# The copper 4s electron outside the closed 3d¹⁰ subshell

## Problem

A copper atom has the configuration $1s^2\,2s^2\,2p^6\,3s^2\,3p^6\,3d^{10}\,4s$. Describe it nonrelativistically, without spin–orbit coupling or external fields, by Slater determinants of orthonormal central-field spin orbitals

$$\phi_{nlmm_s}=\frac{u_{nl}(r)}{r}\,Y_{lm}(\Omega)\,\chi_{m_s},\qquad \int_0^\infty u_{nl}^2\,dr=1 .$$

Here $m$ stands for $m_l$, and the spherical harmonics are normalised to unity. The radial functions are real, common to all members of a subshell, and held fixed when the occupation changes. The electron repulsion

$$v=\frac{C}{r_{12}},\qquad C=\frac{e^2}{4\pi\varepsilon_0}=1.4400\ \text{eV nm},$$

is treated in first order, that is, by diagonalising it within one configuration. With $r_<$ and $r_>$ the smaller and the larger of $r_1$ and $r_2$, the Slater integrals are

$$F^0(nl,n'l')=C\int_0^\infty\!\!\int_0^\infty \frac{u_{nl}^2(r_1)\,u_{n'l'}^2(r_2)}{r_>}\,dr_1\,dr_2 ,$$

$$G^k(nl,n'l')=C\int_0^\infty\!\!\int_0^\infty u_{nl}(r_1)u_{n'l'}(r_1)\,\frac{r_<^k}{r_>^{k+1}}\,u_{nl}(r_2)u_{n'l'}(r_2)\,dr_1\,dr_2 .$$

**Data.** Use the assumed model functions

$$u_{4s}=u_{4p}=N_a\,r^4e^{-ar},\qquad u_{3d}=N_b\,r^3e^{-br},\qquad N_a^2=\frac{(2a)^9}{8!},\qquad N_b^2=\frac{(2b)^7}{6!},$$

with the assumed exponents $a=24\ \text{nm}^{-1}$ and $b=60\ \text{nm}^{-1}$. The 4s, 4p and 3d orbitals are mutually orthogonal through their angular parts. All energies computed below are those of this model.

**(a)** Derive the interaction energy of an electron $nl$ with a different, closed subshell $n'l'$, and show that it is independent of $m$ and $m_s$.

**(b)** Show that a closed subshell shifts all terms of a configuration equally.

**(c)** Specialise the result to a 4s and to a 4p electron outside $3d^{10}$. Check the coefficients by adding the contributions of the individual 3d electrons.

**(d)** Evaluate the Slater integrals that occur.

**(e)** Find the interaction energy of the 4s electron with $3d^{10}$ and compare it with the repulsion by ten electrons placed at the nucleus. Find the interaction energy for 4p as well.

**(f)** Remove one 3d electron and find the separation of the terms of $\mathrm{Cu}^+\ 3d^9\,4s$.

## Solution

### (a) One electron and a closed subshell

Write the two-electron integrals, spin sums included, as

$$\langle\mu\tau|v|\nu\sigma\rangle=\iint\phi_\mu^*(1)\,\phi_\tau^*(2)\,v\,\phi_\nu(1)\,\phi_\sigma(2)\,d1\,d2 .$$

By the Slater–Condon rules for orthonormal orbitals, each pair of electrons in a determinant contributes its direct integral minus its exchange integral. Let $\mu=(m,m_s)$ and $\nu=(\tilde m,\tilde m_s)$ label two spin orbitals of $nl$, and let $\tau=(m',m_s')$ run over the $4l'+2$ spin orbitals of the closed subshell. Define

$$U_{\mu\nu}=\sum_\tau\langle\mu\tau|v|\nu\tau\rangle-\sum_\tau\langle\mu\tau|v|\tau\nu\rangle\equiv D_{\mu\nu}-X_{\mu\nu}. \tag{1}$$

The required energy is the diagonal element $U_{\mu\mu}$. The off-diagonal elements are needed in (b).

**Angular relations.** Let $\omega$ be the angle between the directions $\Omega_1$ and $\Omega_2$, and let $P_k$ be a Legendre polynomial. The multipole expansion and the addition theorem are

$$\frac1{r_{12}}=\sum_{k=0}^\infty\frac{r_<^k}{r_>^{k+1}}\,P_k(\cos\omega), \tag{2}$$

$$\sum_{m'=-l'}^{l'}Y_{l'm'}(\Omega_1)\,Y_{l'm'}^*(\Omega_2)=\frac{2l'+1}{4\pi}\,P_{l'}(\cos\omega). \tag{3}$$

Equation (3), written for a degree $L$, and the orthonormality of the harmonics give

$$\int P_L(\cos\omega)\,Y_{lm}(\Omega_2)\,d\Omega_2=\frac{4\pi}{2l+1}\,\delta_{Ll}\,Y_{lm}(\Omega_1). \tag{4}$$

A product of Legendre polynomials has the Clebsch–Gordan series

$$P_k\,P_{l'}=\sum_L(2L+1)\begin{pmatrix}L&k&l'\\0&0&0\end{pmatrix}^2P_L . \tag{5}$$

By the orthogonality of the $P_L$, the squared 3j symbol is

$$\begin{pmatrix}l&k&l'\\0&0&0\end{pmatrix}^2=\frac12\int_{-1}^{1}P_l(x)\,P_k(x)\,P_{l'}(x)\,dx . \tag{6}$$

It vanishes unless $|l-l'|\le k\le l+l'$ and $l+k+l'$ is even.

**Direct part.** Setting $\Omega_1=\Omega_2$ in (3) and counting both spin directions gives the number density of the closed subshell,

$$\sum_\tau|\phi_\tau(2)|^2=\frac{4l'+2}{4\pi}\,\frac{u_{n'l'}^2(r_2)}{r_2^2}.$$

This density is spherical. Equation (4) with $l=0$ gives $\int P_k\,d\Omega_2=4\pi\,\delta_{k0}$, so the integration over $\Omega_2$ removes every term of (2) with $k>0$. The angular integral and spin sum of electron 1 then give $\delta_{\mu\nu}$, and

$$D_{\mu\nu}=(4l'+2)\,F^0\,\delta_{\mu\nu}. \tag{7}$$

**Exchange part.** The spin factor is

$$\sum_{m_s'}\delta_{m_sm_s'}\,\delta_{m_s'\tilde m_s}=\delta_{m_s\tilde m_s}.$$

Thus the $2l'+1$ closed-subshell electrons with spin parallel to that of the outer electron contribute. The sum over $m'$ is the left side of (3), and the radial integrals are the $G^k$:

$$X_{\mu\nu}=\delta_{m_s\tilde m_s}\,\frac{2l'+1}{4\pi}\sum_kG^k\iint Y_{lm}^*(\Omega_1)\,P_k(\cos\omega)\,P_{l'}(\cos\omega)\,Y_{l\tilde m}(\Omega_2)\,d\Omega_1\,d\Omega_2 .$$

Insert (5). By (4), the integration over $\Omega_2$ selects $L=l$, and the factors $2l+1$ and $4\pi$ cancel. The integration over $\Omega_1$ gives $\delta_{m\tilde m}$, so

$$X_{\mu\nu}=(2l'+1)\sum_k\begin{pmatrix}l&k&l'\\0&0&0\end{pmatrix}^2G^k\,\delta_{\mu\nu}. \tag{8}$$

**Result.** Equations (1), (7) and (8) give $U_{\mu\nu}=U_{nl}\,\delta_{\mu\nu}$ with

$$\boxed{U_{nl}=(4l'+2)\left[F^0(nl,n'l')-\frac12\sum_k\begin{pmatrix}l&k&l'\\0&0&0\end{pmatrix}^2G^k(nl,n'l')\right]} \tag{9}$$

Neither $m$ nor $m_s$ appears. The factor $\tfrac12$ arises because half of the closed subshell has the spin of the outer electron.

### (b) Equal shift of all terms

Consider a configuration with the closed subshell $n'l'$ and with $q_i$ electrons in each of the other subshells $i$. The term energies are the eigenvalues of the Hamiltonian matrix between its determinants. Every one of these determinants contains all the orbitals $\tau$. The Slater–Condon rules identify the contributions that involve those orbitals:

1. A diagonal element contains $E_c+\sum_iq_iU_i$. Here $E_c$, the sum of the one-electron energies and the internal repulsion of the closed subshell, is the same for every determinant. By (9), so is each $U_i$.
2. Two determinants that differ in one spin orbital, $\mu$ against $\nu$, differ within one subshell, because the $q_i$ are fixed. The closed subshell contributes $\pm U_{\mu\nu}$, which is zero for $\mu\ne\nu$.
3. For determinants that differ in two spin orbitals, the element is built from the differing orbitals, none of which belongs to the closed subshell. For more than two differences the element vanishes.

The closed subshell therefore adds the matrix

$$\Big(E_c+\sum_iq_iU_i\Big)\,\mathbf 1 ,$$

a multiple of the unit matrix. Every eigenvalue moves by the same amount, and the eigenvectors are unchanged. In first order and for given radial functions, the closed subshell drops out of all term separations.

### (c) Coefficients for 4s and 4p outside 3d¹⁰

Here $l'=2$ and $4l'+2=10$. The selection rules allow $k=2$ for an s electron, and $k=1,3$ for a p electron. Equation (6) gives

$$\begin{pmatrix}0&2&2\\0&0&0\end{pmatrix}^2=\frac15,\qquad\begin{pmatrix}1&1&2\\0&0&0\end{pmatrix}^2=\frac2{15},\qquad\begin{pmatrix}1&3&2\\0&0&0\end{pmatrix}^2=\frac3{35}.$$

Since $u_{4p}=u_{4s}$ in the model, one set of radial integrals serves both cases, and (9) becomes

$$\boxed{U_{4s}=10F^0-G^2,\qquad U_{4p}=10F^0-\tfrac23\,G^1-\tfrac37\,G^3} \tag{10}$$

**Check by pairs.** Apply the addition theorem to $P_k$ in (2) and use Gaunt's formula for the integral of three spherical harmonics. The exchange integral of one pair with parallel spins is then $\sum_kB_k(m,m')\,G^k$, where

$$B_k(m,m')=(2l+1)(2l'+1)\begin{pmatrix}l&k&l'\\0&0&0\end{pmatrix}^2\begin{pmatrix}l&k&l'\\-m&m-m'&m'\end{pmatrix}^2 .$$

For an s–d pair, $B_2=\tfrac15$ for each $m'$. The five 3d electrons of parallel spin thus give $5\times\tfrac15G^2=G^2$, in agreement with (10).

For a p–d pair the coefficients are:

| Coefficient | $m'=-2$ | $m'=-1$ | $m'=0$ | $m'=1$ | $m'=2$ | $\sum_{m'}B_k$ |
|---|---|---|---|---|---|---|
| $B_1(1,m')$ | 0 | 0 | 1/15 | 3/15 | 6/15 | 2/3 |
| $B_1(0,m')$ | 0 | 3/15 | 4/15 | 3/15 | 0 | 2/3 |
| $B_3(1,m')$ | 45/245 | 30/245 | 18/245 | 9/245 | 3/245 | 3/7 |
| $B_3(0,m')$ | 15/245 | 24/245 | 27/245 | 24/245 | 15/245 | 3/7 |

The rows for $m=-1$ follow from $B_k(-m,-m')=B_k(m,m')$. The individual entries depend on $m$, whereas their sums over the closed subshell are the $m$-independent coefficients of (10).

### (d) Radial integrals

For non-negative integers $p,q$ and positive $\alpha,\beta$, repeated integration by parts gives

$$\int_r^\infty r'^{\,q}e^{-\beta r'}dr'=e^{-\beta r}\sum_{j=0}^q\frac{q!\;r^j}{j!\;\beta^{\,q-j+1}} .$$

A second integration yields the auxiliary integral

$$I(p,\alpha;q,\beta)\equiv\int_0^\infty dr\,r^pe^{-\alpha r}\int_r^\infty dr'\,r'^{\,q}e^{-\beta r'}=\sum_{j=0}^q\frac{q!\,(p+j)!}{j!\;\beta^{\,q-j+1}(\alpha+\beta)^{p+j+1}} . \tag{11}$$

The results are expressed through the dimensionless ratio

$$w=\frac{a}{a+b}=0.28571.$$

**Direct integral.** Let $r_1$ be the radius of the outer electron. For $r_2<r_1$ the kernel $1/r_>$ equals $1/r_1$. For $r_2>r_1$ it equals $1/r_1-(1/r_1-1/r_2)$. Hence

$$F^0=C\left(\langle r^{-1}\rangle_{4s}-\Delta\right),\qquad\Delta=\int_0^\infty dr_1\,u_{4s}^2(r_1)\int_{r_1}^\infty dr_2\,u_{3d}^2(r_2)\left(\frac1{r_1}-\frac1{r_2}\right). \tag{12}$$

The quantity $\Delta$ is positive because its integrand is positive. It comes from the region where the 4s electron is closer to the nucleus than the 3d electron, and so measures penetration.

The first term in the bracket is

$$\langle r^{-1}\rangle_{4s}=N_a^2\,\frac{7!}{(2a)^8}=\frac a4=6.0000\ \text{nm}^{-1}.$$

Write $\Delta=A_1-A_2$ for the parts containing $1/r_1$ and $1/r_2$. By (11),

$$A_1=N_a^2N_b^2\,I(7,2a;6,2b)=\frac a4\,w^8\sum_{j=0}^{6}\binom{7+j}{j}(1-w)^j=0.14118\ \text{nm}^{-1},$$

$$A_2=N_a^2N_b^2\,I(8,2a;5,2b)=\frac b3\,w^9\sum_{j=0}^{5}\binom{8+j}{j}(1-w)^j=0.11639\ \text{nm}^{-1}.$$

Therefore $\Delta=0.02479\ \text{nm}^{-1}$, and

$$F^0=(1.4400\ \text{eV nm})\times(5.9752\ \text{nm}^{-1})=8.604\ \text{eV}.$$

**Exchange integrals.** The product of the radial functions is $N_aN_b\,r^7e^{-(a+b)r}$. The integrand of $G^k$ is symmetric in $r_1$ and $r_2$, so the regions $r_1<r_2$ and $r_2<r_1$ contribute equally. The smaller radius carries the power $7+k$ and the larger the power $6-k$. For $k=1,2,3$, equation (11) gives

$$G^k=2C\,N_a^2N_b^2\,I(7+k,\,a+b;\,6-k,\,a+b)=g_k\,C\,a\,w^8(1-w)^7, \tag{13}$$

with the pure numbers

$$g_k=\frac{2^{17}}{8!\,6!}\sum_{j=0}^{6-k}\frac{(6-k)!\,(7+k+j)!}{j!\;2^{\,8+k+j}} .$$

The common factor has the unit $\text{eV nm}\times\text{nm}^{-1}$, an energy, and the value

$$C\,a\,w^8(1-w)^7=0.14559\ \text{meV}.$$

| $k$ | $g_k$ | $G^k$ (eV) |
|---|---|---|
| 1 | 4630.7 | 0.6742 |
| 2 | 3530.4 | 0.5140 |
| 3 | 2820.0 | 0.4106 |

### (e) Interaction energies

For the 4s electron, (10) gives, for either spin direction,

$$\boxed{U_{4s}=86.041\ \text{eV}-0.514\ \text{eV}=85.527\ \text{eV}}$$

Ten electrons placed at the nucleus would repel it with the energy

$$U_{\rm point}=10\,C\,\langle r^{-1}\rangle_{4s}=86.398\ \text{eV}.$$

By (10) and (12), the difference is

$$U_{4s}-U_{\rm point}=-10\,C\Delta-G^2=-0.357\ \text{eV}-0.514\ \text{eV}=-0.871\ \text{eV}.$$

The attraction of the 4s electron by ten of the nuclear charges is $-U_{\rm point}$. The closed subshell therefore screens these charges incompletely and leaves a net attraction of 0.871 eV. Penetration and exchange both lower the energy, and for the assumed exponents exchange is the larger contribution.

The plot below shows the two contributions and their sum $U_{\rm point}-U_{4s}$ as functions of the 3d exponent $b$, with $a=24\ \text{nm}^{-1}$ held fixed. Both fall as the 3d subshell contracts with growing $b$, so the screening approaches that of ten electrons at the nucleus. Penetration dominates for a diffuse 3d subshell, but it falls faster and drops below exchange before the assumed value $b=60\ \text{nm}^{-1}$ is reached.

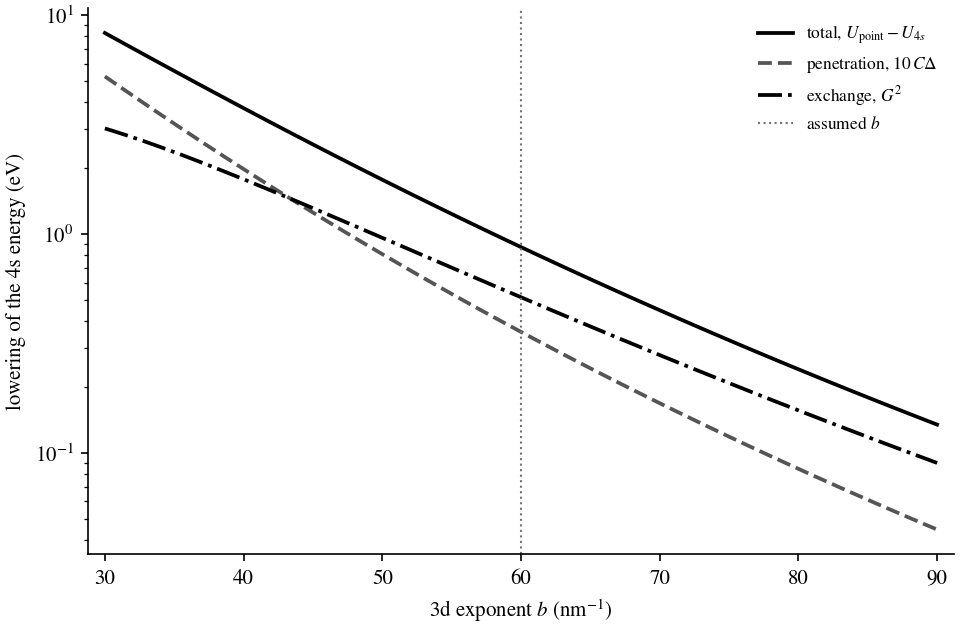

For the 4p electron the direct part is the same, and the exchange part is

$$\tfrac23\,G^1+\tfrac37\,G^3=0.4494\ \text{eV}+0.1760\ \text{eV}=0.6254\ \text{eV}.$$

All six 4p spin orbitals thus have

$$\boxed{U_{4p}=85.415\ \text{eV}}$$

This is 0.111 eV below $U_{4s}$. Because the two radial functions were taken equal, the difference is due to exchange.

### (f) Opening the subshell: 3d⁹4s

The subshell $3d^9$ has the single term ${}^2D$. Coupling it to the 4s electron gives ${}^3D$ and ${}^1D$. The internal energy of $3d^9$ is common to both terms, and by (b) so is the contribution of the inner closed subshells. The separation is therefore fixed by the 4s–3d interaction, whose value in a term is denoted by $E$.

The 4s density is spherical, so each of the nine 4s–3d pairs has the direct integral $F^0$. By (c), each pair with parallel spins has the exchange integral $\tfrac15G^2$. Choose $M_L=2$, which puts the vacancy in $m'=-2$.

For $M_S=1$ there is one determinant, and it belongs to ${}^3D$. Five 3d electrons are parallel to the 4s electron, so

$$E({}^3D)=9F^0-G^2=76.923\ \text{eV}.$$

For $M_S=0$ there are two determinants. In each, four 3d electrons are parallel to the 4s electron, so both diagonal elements equal $9F^0-\tfrac45G^2$. The eigenvalues of this block are $E({}^3D)$ and $E({}^1D)$, and their sum equals its trace. Hence

$$E({}^1D)=2\left(9F^0-\tfrac45G^2\right)-E({}^3D)=9F^0-\tfrac35\,G^2=77.128\ \text{eV}.$$

The singlet lies above the triplet by

$$\boxed{E({}^1D)-E({}^3D)=\tfrac25\,G^2=0.206\ \text{eV}}$$

As a check, weight the terms by their numbers of states, 15 and 5:

$$\frac{15\,E({}^3D)+5\,E({}^1D)}{20}=9F^0-\frac9{10}\,G^2=\frac9{10}\,U_{4s}=76.974\ \text{eV}.$$

The mean interaction per 3d electron is $U_{4s}/10$ in both configurations. With nine 3d electrons, the integral $G^2$ separates two terms. With ten, it lowers both spin states of the 4s electron by the same 0.514 eV.